# Appendix A. Thermal ionisation time of a frozen-out donor

The mean time for which a neutral donor keeps its electron is fixed by the capture coefficient of the ionised donor at the same temperature. Section A.2 is a **wrong** calculation of this time for a model of a silicon blocked-impurity-band (BIB) detector at 12 K: it uses the capture coefficient at 300 K. Sections A.3 and A.4 locate the fault, Section A.5 mends the derivation, and Section A.6 gives the size of the error.

## A.1 Model and detailed balance

SI units are used, $q$ is the elementary charge, and energies are measured from the conduction-band edge far from the donor. The donor ground level lies at $-E_d$, with $E_d>0$, and $x=E_d/k_BT$. The operating temperature is $T_0$ = 12 K and room temperature is $T_r$ = 300 K.

The model detector has an absorbing layer with $N_D$ donors and $N_A$ compensating acceptors per unit volume. An undoped blocking layer interrupts the hopping path from the donors to one contact. The conduction band has $M$ equivalent parabolic valleys, each with the same isotropic mass $m$.

Two compiled values for silicon are used: the static dielectric constant $\varepsilon_r$ = 11.7 (Ioffe Institute, at 300 K) and the elastic constant $C_{11}$ = 165.64 GPa (Oses 2018). The parameters in the table are assumed. All parameters are held independent of temperature, and the numerical results belong to this model.

| Assumed parameter | Value |
|---|---|
| Binding energy $E_d$ | 45 meV |
| Degeneracy $g$ of the ground level | 2 |
| Number of valleys $M$ | 6 |
| Mass ratio $m/m_e$ | 0.3 |
| Deformation potential $\Xi$ | 10 eV |
| Mass density $\rho$ | 2300 kg/m³ |
| Donor density $N_D$ | 5 × 10¹⁷ cm⁻³ |
| Acceptor density $N_A$ | 10¹² cm⁻³ |
| Absorbing volume $\Omega$ of one pixel | 5 × 10⁻⁸ cm³ |

The kinetics rests on three premises.

1. The lattice and the free electrons share one temperature $T$, and the electrons are non-degenerate.
2. A donor is either neutral, in its $g$-fold ground level, or ionised, in a single state.
3. Each donor exchanges electrons with the band independently, by emitting and absorbing phonons. There is no light and no applied field.

The effective density of states, with spin and valleys included, and the mean electron speed are

$$
N_c=2M\left(\frac{mk_BT}{2\pi\hbar^2}\right)^{3/2},\qquad \bar v=\sqrt{\frac{8k_BT}{\pi m}}. \tag{A1}
$$

Let $n$, $N^0$ and $N^+$ be the densities of free electrons, neutral donors and ionised donors. The capture coefficient $c$ and the emission rate $1/\tau$ are defined by

$$
\frac{dN^0}{dt}=c\,nN^+-\frac{N^0}{\tau}, \tag{A2}
$$

and the capture cross-section is $\sigma=c/\bar v$. A neutral donor survives for a time $t$ with probability $e^{-t/\tau}$, so $\tau$ is its mean ionisation time.

In equilibrium at chemical potential $\mu$, premises 1 and 2 give $n=N_c\,e^{\mu/k_BT}$ and $N^0/N^+=g\,e^{(\mu+E_d)/k_BT}$. Eliminating $\mu$ gives the law of mass action,

$$
\frac{nN^+}{N^0}=\frac{N_c}{g}\,e^{-x}. \tag{A3}
$$

Detailed balance requires the two terms of (A2) to cancel in this state, whence

$$
\tau(T)=\frac{g\,e^{E_d/k_BT}}{c(T)\,N_c(T)}. \tag{A4}
$$

By premise 3 the emission rate does not depend on $n$. Equation (A4) therefore also holds when the emitted electrons are removed.

With the neutrality condition $N^+=N_A+n$, equation (A3) gives $n$ = 6240 cm⁻³ at $T_0$. This is far below $N_A$, so the layer is frozen out, with $N^+\simeq N_A$ and $N^0\simeq N_D-N_A$. The number of electrons emitted per unit time in one pixel is then

$$
G=\frac{(N_D-N_A)\,\Omega}{\tau}. \tag{A5}
$$

## A.2 The wrong attempt

**This section contains a false step, and its results for the time and the emission rate are wrong.**

**(W1)** Start from the capture coefficient of the model donor at room temperature, $c(T_r)$ = 2.00 × 10⁻⁸ cm³/s, which corresponds to a cross-section of 1.02 × 10⁻¹⁵ cm². This value follows from (A13) below and serves here as a datum.

**(W2)** Regard the coefficient as a constant of the donor, and put $c(T_0)=c(T_r)$.

**(W3)** Evaluate the statistical factors at the operating temperature. There $k_BT_0$ = 1.03 meV, $x$ = 43.5, $e^x$ = 7.93 × 10¹⁸ and $N_c$ = 1.98 × 10¹⁷ cm⁻³.

**(W4)** Insert these values in (A4):

$$
\tau_w=\frac{g\,e^{E_d/k_BT_0}}{c(T_r)\,N_c(T_0)}\qquad\text{(wrong)}. \tag{A6}
$$

The result is $\tau_w$ = 4.00 × 10⁹ s, or 127 years. Equation (A5) then gives the wrong emission rate of 6.26 electrons per second in a pixel.

## A.3 The symptom

**The answer depends on a temperature that is absent from the problem.** A donor in a lattice at $T_0$ interacts with phonons at $T_0$. Its ionisation time cannot depend on the temperature at which a coefficient happened to be tabulated. If (W2) were true, a coefficient taken at any other temperature would give the same $\tau_w$.

At 77 K the same model has $c$ = 3.15 × 10⁻⁷ cm³/s. Repeating the attempt with this datum gives 2.55 × 10⁸ s, shorter than the first answer by a factor of 15.7. One donor at one temperature has thus been assigned two ionisation times.

The equilibrium electron density does not reveal the fault if the same wrong coefficient is used for capture and for emission. The steady state of (A2) contains the product $c\tau$, and (A4) makes that product equal to $g\,e^x/N_c$ whatever value of $c$ is inserted. A test has to involve a rate at $T_0$.

The decay of a small excess of free electrons supplies such a rate. Linearising (A2) with $\delta N^+=\delta n=-\delta N^0$ gives the decay rate $c(N^++n)+1/\tau$. For $n\ll N_A$ and $1/\tau\ll cN_A$, both satisfied here, the electron lifetime is

$$
\tau_n=\frac{1}{cN_A}. \tag{A7}
$$

The attempt predicts 4.99 × 10⁻⁵ s, whereas the model's lifetime at $T_0$ is 3.07 × 10⁻⁸ s. If capture at this faster rate is balanced against emission at the rate $1/\tau_w$, the steady electron density in the dark is 3.85 cm⁻³. The law of mass action requires 6240 cm⁻³. The time $\tau_w$ is therefore incompatible with thermal equilibrium at $T_0$.

## A.4 The faulty line

The fault is **(W2)**. Equation (A4) was obtained by equating two rates in one equilibrium state, so $c$, $N_c$ and the Boltzmann factor all refer to the same temperature. Detailed balance fixes the product $c\tau$ and places no condition on how $c$ varies with $T$.

The ionised donor attracts an electron with the potential energy $-A/r$. This energy equals $-k_BT$ at the thermal radius $r_T$:

$$
A=\frac{q^2}{4\pi\varepsilon_0\varepsilon_r},\qquad r_T=\frac{A}{k_BT}. \tag{A8}
$$

The radius grows from 4.76 nm at $T_r$ to 119 nm at $T_0$, and the enclosed volume grows by a factor of 15625. In cascade capture the electron enters a weakly bound orbit and then descends by emitting phonons one after another, while absorption can return it to the band. The next section shows that the resulting coefficient is proportional to the volume of the thermal sphere. Line (W2) discards this dependence.

## A.5 The mended derivation

### Premises of the cascade

Three further premises define the capture process.

4. Between collisions the electron moves classically in the field of one ionised donor, undisturbed by other impurities. Its total energy is $E=\epsilon-A/r$, where $\epsilon$ is the kinetic energy. Bound orbits fill the range of binding energies $0<U<E_d$, with $U=-E$, and end on the ground level.
5. The electron exchanges energy with longitudinal acoustic phonons of speed $s=\sqrt{C_{11}/\rho}$, through the deformation potential and within one valley. Each energy step is treated as small compared with $k_BT$ and $\epsilon$, so that the motion in energy is a diffusion.
6. The mean occupation $f$ of an electron state is a function of $E$ alone. It joins the occupation of the band at $E=0$ and that of the ground level at $E=-E_d$. The orbits carry a steady current between these ends, and their population is left out of the count of donors.

For orbits bound by about $k_BT$, classical motion is the limit of small $k_BT/E_R$, where $E_R=mA^2/2\hbar^2$ = 29.8 meV is the effective Rydberg energy. This ratio is 0.035 at $T_0$ and 0.87 at $T_r$. Small steps correspond to the limit of small $ms^2/k_BT$, which is 0.12 at $T_0$ and 0.0048 at $T_r$. The model adopts both limiting descriptions at every temperature as part of its definition. At $T_0$ the mean number of other ionised donors within a thermal sphere, $4\pi r_T^3N_A/3$, is 0.0071.

### Energy exchange with the lattice

In a crystal of volume $V_c$, the squared matrix element for spontaneous emission of a phonon of wave number $Q$ is $\Xi^2\hbar Q/(2\rho sV_c)$. The phonon carries the energy $\hbar sQ$, which premise 5 allows us to drop from the energy-conserving delta function. For an electron of wave number $k$, with $\theta$ the angle between the two wave vectors, the angular integral is

$$
\int_{-1}^{1}d(\cos\theta)\;\delta\!\left(\frac{\hbar^2Q^2}{2m}-\frac{\hbar^2kQ\cos\theta}{m}\right)=\frac{m}{\hbar^2kQ}
$$

for $Q<2k$, and zero otherwise. The golden rule then gives the power lost by spontaneous emission:

$$
P=\frac{2\pi}{\hbar}\int_0^{2k}\frac{Q^2\,dQ}{4\pi^2}\,\frac{\Xi^2\hbar Q}{2\rho s}\,\hbar sQ\,\frac{m}{\hbar^2kQ}=\frac{\Xi^2mk^3}{\pi\hbar\rho}.
$$

With $\epsilon=\hbar^2k^2/2m$ and $v=\hbar k/m$ this becomes

$$
P(\epsilon)=\frac{\epsilon v}{l_0},\qquad l_0=\frac{\pi\hbar^4\rho}{2m^3\Xi^2}. \tag{A9}
$$

The energy-loss length $l_0$ = 8.53 × 10⁻⁴ cm is independent of the electron energy, the sound speed and the temperature.

At temperature $T$, a mode with spontaneous rate $w_Q$ and Bose occupation $n_Q$ causes emission at the rate $w_Q(n_Q+1)$ and absorption at the rate $w_Qn_Q$. The diffusion coefficient in energy is half the mean squared step per unit time. For small steps $2n_Q+1\to2k_BT/\hbar sQ$, so

$$
D=\frac12\sum_{\mathbf Q}w_Q\,(2n_Q+1)(\hbar sQ)^2=k_BT\,P(\epsilon).
$$

### The current through the bound orbits

The density of band states per unit volume and energy is $\nu(\epsilon)=M(2m)^{3/2}\epsilon^{1/2}/(2\pi^2\hbar^3)$. Multiplying by (A9) gives $\nu P=2Mm\epsilon^2/(\pi^2\hbar^3l_0)$. An orbit of binding energy $U$ has $\epsilon=A/r-U$ and is confined to $r<A/U$. Since

$$
\int_0^{A/U}4\pi r^2\left(\frac Ar-U\right)^2dr=\frac{4\pi A^3}{3U},
$$

the loss power summed over all states of that binding energy, per unit energy interval, is

$$
B(U)=\int\nu P\,d^3r=\frac bU,\qquad b=\frac{8MmA^3}{3\pi\hbar^3l_0}. \tag{A10}
$$

Let $j$ be the number of electrons per unit time that pass downwards through the energy $E$ at one donor. Its diffusive part is $k_BT\,B\,df/dE$. Its drift part is fixed by the condition that $j$ vanish for the equilibrium form $f\propto e^{-E/k_BT}$. Hence

$$
j=B\left(f+k_BT\frac{df}{dE}\right)=k_BT\,B\,e^{-E/k_BT}\frac{d}{dE}\left(f\,e^{E/k_BT}\right). \tag{A11}
$$

Let $p=N^0/N_D$ be the probability that the donor is neutral. Premise 6 sets the boundary values $f(0)=(1-p)\,n/N_c$ and $f(-E_d)=p/g$, and makes $j$ independent of $E$. Integrating (A11) between the two ends gives

$$
jR=(1-p)\frac{n}{N_c}-\frac pg\,e^{-x},
$$

where

$$
R=\int_0^{E_d}\frac{e^{-U/k_BT}}{k_BT\,B(U)}\,dU=\frac{k_BT}{b}\,\Phi(x),\qquad \Phi(x)=1-(1+x)e^{-x}. \tag{A12}
$$

The time $R$ acts as a resistance of the cascade. Its integrand is proportional to $Ue^{-U/k_BT}$ and peaks at $U=k_BT$, on the orbits that reach out to $r_T$. At $T_0$, binding energies below $5k_BT$ contribute 96 % of $R$. The weakly bound orbits thus control the rate in both directions.

### Capture coefficient and ionisation time

The product $N_Dj$ equals $dN^0/dt$. Comparison with (A2) identifies $c=1/(N_cR)$ and $\tau=gRe^x$, and these two expressions satisfy (A4). From (A1), $N_c\bar v=2Mm(k_BT)^2/(\pi^2\hbar^3)$, so the capture coefficient is

$$
c(T)=\frac{4\pi r_T^3}{3}\,\frac{\bar v}{l_0}\,\frac{1}{\Phi(x)}\;\propto\;\frac{T^{-5/2}}{\Phi(x)}. \tag{A13}
$$

This equation replaces (W2). It is the volume of the thermal sphere multiplied by the energy-loss rate $\bar v/l_0$ and divided by $\Phi$, which accounts for the finite depth of the cascade. The ionisation time is

$$
\boxed{\;\tau=\frac{g\,e^{x}}{c(T)N_c(T)}=\frac{3\pi g\hbar^3l_0\,k_BT}{8MmA^3}\,\Phi(x)\,e^{E_d/k_BT}\;} \tag{A14}
$$

At $T_0$, $\Phi$ differs from unity by 5.6 × 10⁻¹⁸. The prefactor of the exponential is then proportional to $T$, whereas a constant $c$ makes it proportional to $T^{-3/2}$.

The mended values at $T_0$ are $c$ = 3.25 × 10⁻⁵ cm³/s and $\sigma$ = 8.28 × 10⁻¹² cm². The mean ionisation time is **$\tau$ = 2.46 × 10⁶ s**, or 28.5 days.

Equation (A14) is a zero-field result, by premise 3. A uniform field $F$ changes the potential energy along the downhill direction to $-A/r-qFr$. Its maximum lies at $r=\sqrt{A/qF}$ and is $2\sqrt{AqF}$ below the undisturbed band edge. This lowering equals $k_BT$ at $F_T=(k_BT)^2/4Aq$, which is 21.7 V/cm at $T_0$. The zero-field premise therefore means $F\ll F_T$.

## A.6 Size of the error

### The ionisation time

Dividing (A6) by (A14) cancels the Boltzmann factor and the density of states. With $x_0$ and $x_r$ the values of $x$ at $T_0$ and $T_r$, the error factor is

$$
\Lambda=\frac{\tau_w}{\tau}=\frac{c(T_0)}{c(T_r)}=\left(\frac{T_r}{T_0}\right)^{5/2}\frac{\Phi(x_r)}{\Phi(x_0)}. \tag{A15}
$$

The thermal volume contributes a factor of 15625, the mean speed a factor of 0.200, and the depth of the cascade a factor of 0.519. **The attempt overestimates the ionisation time by a factor of 1620**, or 3.2 orders of magnitude.

The parameters $m$, $M$, $g$, $\Xi$, $\rho$ and $\varepsilon_r$ cancel from (A15), and $E_d$ enters through $\Phi$ alone. Holding the room-temperature cross-section fixed, in place of the coefficient, enlarges the error: $c=\sigma\bar v$ then falls on cooling, and the factor becomes $\Lambda\sqrt{T_r/T_0}$ = 8110.

The temperature $T$ runs from 10 K to 300 K in the plot, which compares the capture coefficient (A13) with the two wrong extrapolations from $T_r$, the parameters of Section A.1 being held fixed. The cascade result approaches the $T^{-5/2}$ law on cooling, as $\Phi\to1$, and moves steadily away from both. Since $\tau\propto1/c$ at a given temperature, the vertical gaps are the error factors of the ionisation time, which at $T_0$ reach 1620 for a constant coefficient and 8110 for a constant cross-section.

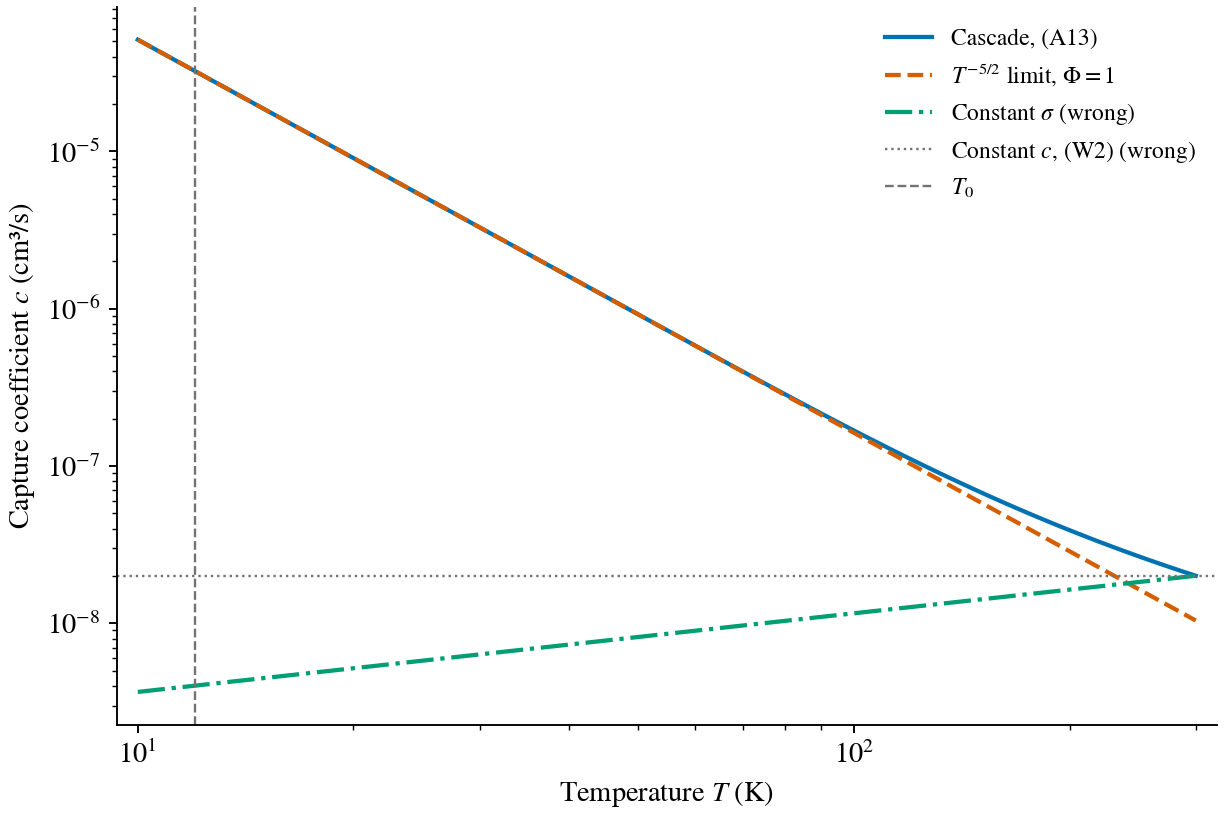

The table applies (A6), (A13) and (A14) at four operating temperatures.

| $T$ (K) | $c$ (cm³/s) | $\tau$ (s) | Wrong $\tau_w$ (s) | $\tau_w/\tau$ |
|---|---|---|---|---|
| 10 | 5.13 × 10⁻⁵ | 1.24 × 10¹⁰ | 3.16 × 10¹³ | 2560 |
| 12 | 3.25 × 10⁻⁵ | 2.46 × 10⁶ | 4.00 × 10⁹ | 1620 |
| 16 | 1.58 × 10⁻⁵ | 61.9 | 4.89 × 10⁴ | 791 |
| 20 | 9.07 × 10⁻⁶ | 0.113 | 51.2 | 453 |

### Inferred energies and temperatures

If the correct time at $T_0$ is interpreted with the wrong formula (A6), the inferred binding energy is $E_d-k_BT_0\ln\Lambda$ = 37.4 meV, in place of 45 meV. If $E_d$ is known and the temperature is inferred, the result is 14.3 K, in place of 12 K.

The Arrhenius slope $E_a=d\ln\tau/d(1/k_BT)$ is less sensitive than the time itself. For a constant $c$ and for the cascade it is, respectively,

$$
E_{a,w}=E_d+\frac32k_BT,\qquad E_a=E_d-k_BT+\frac{E_d\,x\,e^{-x}}{\Phi(x)}.
$$

At $T_0$ these are 46.6 meV and 44.0 meV. The slopes differ by 5.7 % of $E_d$ while the times differ by the factor $\Lambda$, so a slope close to $E_d$ does not confirm the prefactor.

### Delay of a depletion edge

Take a frozen-out layer whose donors exchange no charge by hopping. From $t=0$ a fixed potential drop $V$ sweeps the emitted electrons out of a region of width $W(t)$ next to a blocking contact. Let the material beyond this region remain neutral and free of field, and let $\tau$ be uniform and constant within it.

With $n=0$, equation (A2) becomes $dN^+/dt=(N_D-N^+)/\tau$. Starting from $N^+=N_A$, the net density of positive charges is

$$
N^+-N_A=(N_D-N_A)\left(1-e^{-t/\tau}\right).
$$

Poisson's equation gives $V=q(N^+-N_A)W^2/(2\varepsilon_0\varepsilon_r)$. Once $W$ is smaller than the layer thickness,

$$
W(t)=\frac{W_\infty}{\sqrt{1-e^{-t/\tau}}},\qquad W_\infty=\sqrt{\frac{2\varepsilon_0\varepsilon_rV}{q(N_D-N_A)}}. \tag{A16}
$$

The edge recedes, so every point inside it has been swept since $t=0$, as the uniform charge density requires. It reaches $\sqrt2\,W_\infty$ at $t=\tau\ln2$. If $\tau$ is held at its zero-field value as a further premise, this delay is 1.71 × 10⁶ s at $T_0$, against 2.77 × 10⁹ s from the attempt.

### Thermal emission in the detector

If positive charge can hop between the donors of the absorbing layer, the $N_A$ positive charges already present per unit volume can be withdrawn without any emission. The depletion edge then moves by hopping, and (A16) does not apply. The ionisation time still fixes the rate (A5) at which neutral donors release electrons into the conduction band, where the blocking layer does not interrupt their path.

At zero field and 12 K, one model pixel emits $G$ = 1.02 × 10⁴ electrons per second, against the 6.26 per second of the attempt. If each electron is collected once and the donors are refilled, the corresponding dark current $qG$ is 1.63 × 10⁻¹⁵ A. The room-temperature coefficient gives 1.00 × 10⁻¹⁸ A, too small by the factor $\Lambda$ = 1620.